**Conventions.** Two conducting wires of length $L$ lie parallel with their ends aligned, separated by a gap $s$. They are rectangles of any width, with no other conductor nearby. A defect is a conducting disc of diameter $x>s$ and radius $r=x/2$, and it causes a short when it touches both wires. The critical area $A(x)$ is the area of the set of disc centres that cause a short. Coordinates are $u$ along the wires and $v$ across them: the facing edges are $v=0$ (lower wire) and $v=s$ (upper wire), both for $0\le u\le L$.

## Problem 1. The facing span

*Find the area of the shorting centres with $0\le u\le L$.*

**Lecturer:** Start with centres in the upper half, $v\ge s/2$. The distance to the lower wire is $v$. The point $(u,s)$ belongs to the upper wire, so the distance to that wire is at most $|v-s|$, and $|v-s|\le v$ when $v\ge s/2$.

**Student:** So I need to check the lower wire and can forget the upper one?

**Lecturer:** Yes. If the disc reaches the lower wire, it reaches the upper one too. The condition is $s/2\le v\le r$, a height of $r-s/2$. Reflection about $v=s/2$ gives the same height below, so the total height is $2r-s=x-s$ and

$$A_{\text{span}}=L(x-s).$$

**Student:** A disc with $x>2s$ can have its centre over the upper wire, or even beyond it. Doesn't the wire width enter then?

**Lecturer:** It doesn't. The argument used one point on the near edge of the upper wire, and $|v-s|\le v$ holds for every $v\ge s/2$. The result needs neither $x<2s$ nor a particular width.

## Problem 2. Beyond the ends

*Describe the shorting centres with $u>L$ and with $u<0$.*

**Student:** I'd stop at the ends. Past them, no wire faces another.

**Lecturer:** The centre can be past the ends while the disc still reaches back to both corners. Put $u=L+t$ with $t>0$, and again take $v\ge s/2$. The nearest point of the lower wire is its corner $(L,0)$, at distance $\sqrt{t^2+v^2}$. The upper wire contains the corner $(L,s)$, so its distance is at most $\sqrt{t^2+(v-s)^2}\le\sqrt{t^2+v^2}$. The lower wire decides once more:

$$t^2+v^2\le r^2,\qquad v\ge s/2 .$$

The part with $v\le s/2$ is the mirror image. Together they form the right half of a lens, the overlap of two discs of radius $r$ centred on the facing corners $(L,0)$ and $(L,s)$.

**Student:** There are two ends, so the correction should be two lenses.

**Lecturer:** Each end supplies half a lens. The line $u=L$ passes through both disc centres and cuts the lens into equal halves, and the half with $u<L$ lies on the side already treated in Problem 1. The left end supplies the other half, so the sum is one lens.

## Problem 3. The area of the lens

*Compute the lens area $E(x)$ and the total critical area.*

**Lecturer:** The lens consists of four equal quarters, so

$$E=4\int_{s/2}^{r}\sqrt{r^2-v^2}\,dv .$$

Substitute $v=r\cos\varphi$ and define $\theta=\arccos(s/x)$. The lower limit $v=s/2$ corresponds to $\varphi=\theta$, because $s/(2r)=s/x$. Then

$$E=4r^2\int_0^{\theta}\sin^2\varphi\,d\varphi=2r^2(\theta-\sin\theta\cos\theta)=\frac{x^2}{2}(\theta-\sin\theta\cos\theta).$$

With $x\cos\theta=s$ and $x\sin\theta=\sqrt{x^2-s^2}$, the total is

$$\boxed{A(x)=L(x-s)+\frac{x^2}{2}\arccos\frac{s}{x}-\frac{s}{2}\sqrt{x^2-s^2}},\qquad x>s .$$

**Student:** The correction doesn't contain $L$. Is that a mistake?

**Lecturer:** It follows from Problem 2: the end regions depend on the corners, and moving the two ends apart doesn't change their shape. The length enters through the span term.

## Problem 4. How the correction grows

*Show that $E'(x)=x\theta$, and deduce how the ratio $\rho(x)=E(x)/[L(x-s)]$ behaves.*

**Lecturer:** Differentiating $\cos\theta=s/x$ gives $\sin\theta\,\theta'=s/x^2$. Therefore

$$E'=x(\theta-\sin\theta\cos\theta)+x^2\sin^2\theta\,\theta'
=x(\theta-\sin\theta\cos\theta)+s\sin\theta .$$

Since $s=x\cos\theta$, the last two terms cancel and $E'=x\theta$ remains.

**Student:** Can't I treat the ends as a fixed percentage of the span?

**Lecturer:** The derivative rules that out. Because $E(s)=0$, the quotient $E(x)/(x-s)$ is the average of $E'$ between $s$ and $x$. Both $x$ and $\theta$ increase with diameter, so $E'$ increases, and so does its average. The ratio $\rho$ starts from zero at $x\to s$, where $E'=0$, and rises without bound because $E'$ does. It follows that the ends match the span at one diameter $x_*$, with $\rho(x_*)=1$.

## Problem 5. Averaging over defect sizes

*Average $A(x)$ over a probability density of diameters.*

**Student:** I'd use a density falling as $x^{-3}$ with no upper limit.

**Lecturer:** Test the lens term first. As $x\to\infty$, $\theta\to\pi/2$ and $E/x^2\to\pi/4$. The integrand $E/x^3$ then approaches $\pi/(4x)$, whose integral diverges logarithmically. That density needs an upper cutoff. Take instead the assumed model density

$$f(x)=\frac{3x_0^3}{x^4}\quad(x\ge x_0),\qquad x_0\le s,$$

which integrates to one. Discs with $x\le s$ contribute no area. The span term needs

$$\int_s^\infty\frac{x-s}{x^4}\,dx=\frac{1}{2s^2}-\frac{1}{3s^2}=\frac{1}{6s^2}.$$

For the lens, integrate by parts. The boundary term $-E/(3x^3)$ vanishes at both limits, so

$$\int_s^\infty\frac{E}{x^4}\,dx=\frac13\int_s^\infty\frac{\theta}{x^2}\,dx
=\frac{1}{3s}\int_0^{\pi/2}\theta\sin\theta\,d\theta=\frac{1}{3s},$$

where $1/x=\cos\theta/s$ was used. Multiplying by $3x_0^3$ and adding the terms gives

$$\bar A=3x_0^3\left(\frac{L}{6s^2}+\frac{1}{3s}\right)=\frac{x_0^3\,(L+2s)}{2s^2}.$$

**Student:** So I can lengthen the wires by $s$ at each end and use the span formula?

**Lecturer:** For the mean under this density, yes. At a fixed diameter the equivalent added length is $E/(x-s)$, which Problem 4 showed to vary with $x$.

## Problem 6. SRAM local-interconnect bars

*Two aligned bars are 80 nm long. Assume a gap of 30 nm and a minimum defect diameter $x_0=$ 20 nm in the density of Problem 5. Find the critical area for assumed diameters of 40, 60 and 90 nm, the diameter $x_*$, and the mean critical area.*

**Lecturer:** Insert the values into the boxed formula.

| $x$ (nm) | Span $L(x-s)$ (nm²) | Lens $E$ (nm²) | Total $A$ (nm²) | $E$ / span (%) |
|---:|---:|---:|---:|---:|
| 40 | 800 | 181 | 981 | 22.7 |
| 60 | 2400 | 1106 | 3506 | 46.1 |
| 90 | 4800 | 3713 | 8513 | 77.3 |

**Student:** The last disc is wider than two gaps. Do you still trust that row?

**Lecturer:** Problems 1 and 2 covered it, since neither set an upper limit on $x$. Solving $E(x_*)=L(x_*-s)$ numerically gives $x_*=$ 112.4 nm. Above this diameter the two ends together contribute more critical area than the whole facing span.

The defect diameter $x$ runs along the horizontal axis of the plot, which shows the span term and the lens area for fixed $L=$ 80 nm and $s=$ 30 nm. The span grows along a straight line, while the lens starts with zero slope at $x=s$, steepens steadily and overtakes the span at $x_*$.

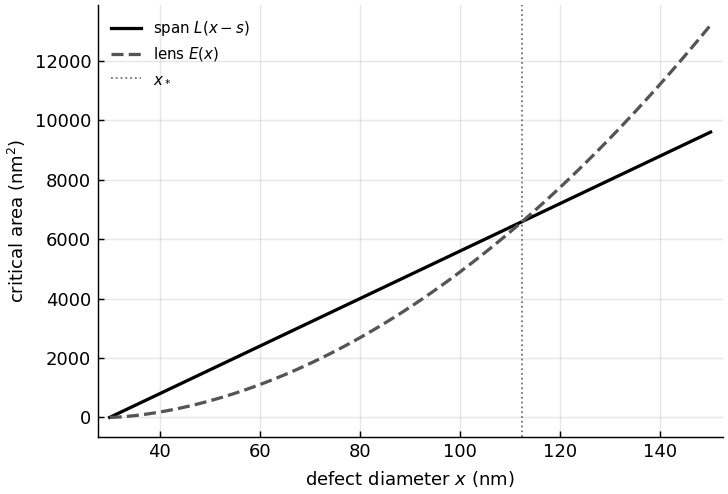

**Student:** Then large discs matter most for the correction, but the density makes them rare. Perhaps the mean hardly changes.

**Lecturer:** Compute it. The span alone gives a mean of 356 nm². With the ends included,

$$\bar A=\frac{x_0^3(L+2s)}{2s^2}=\text{622 nm}^2 .$$

The ends add a fraction $2s/L$ of the span value, here 75%. Leaving them out would miss 42.9% of the full mean.

**Student:** And if I apply the lengthened-bar rule to the 40 nm disc?

**Lecturer:** You'd add $2s=$ 60 nm of length, whereas the lens at that diameter is worth $E/(x-s)=$ 18.1 nm. For a single diameter, use the boxed formula; for the mean over the assumed density, use $L+2s$.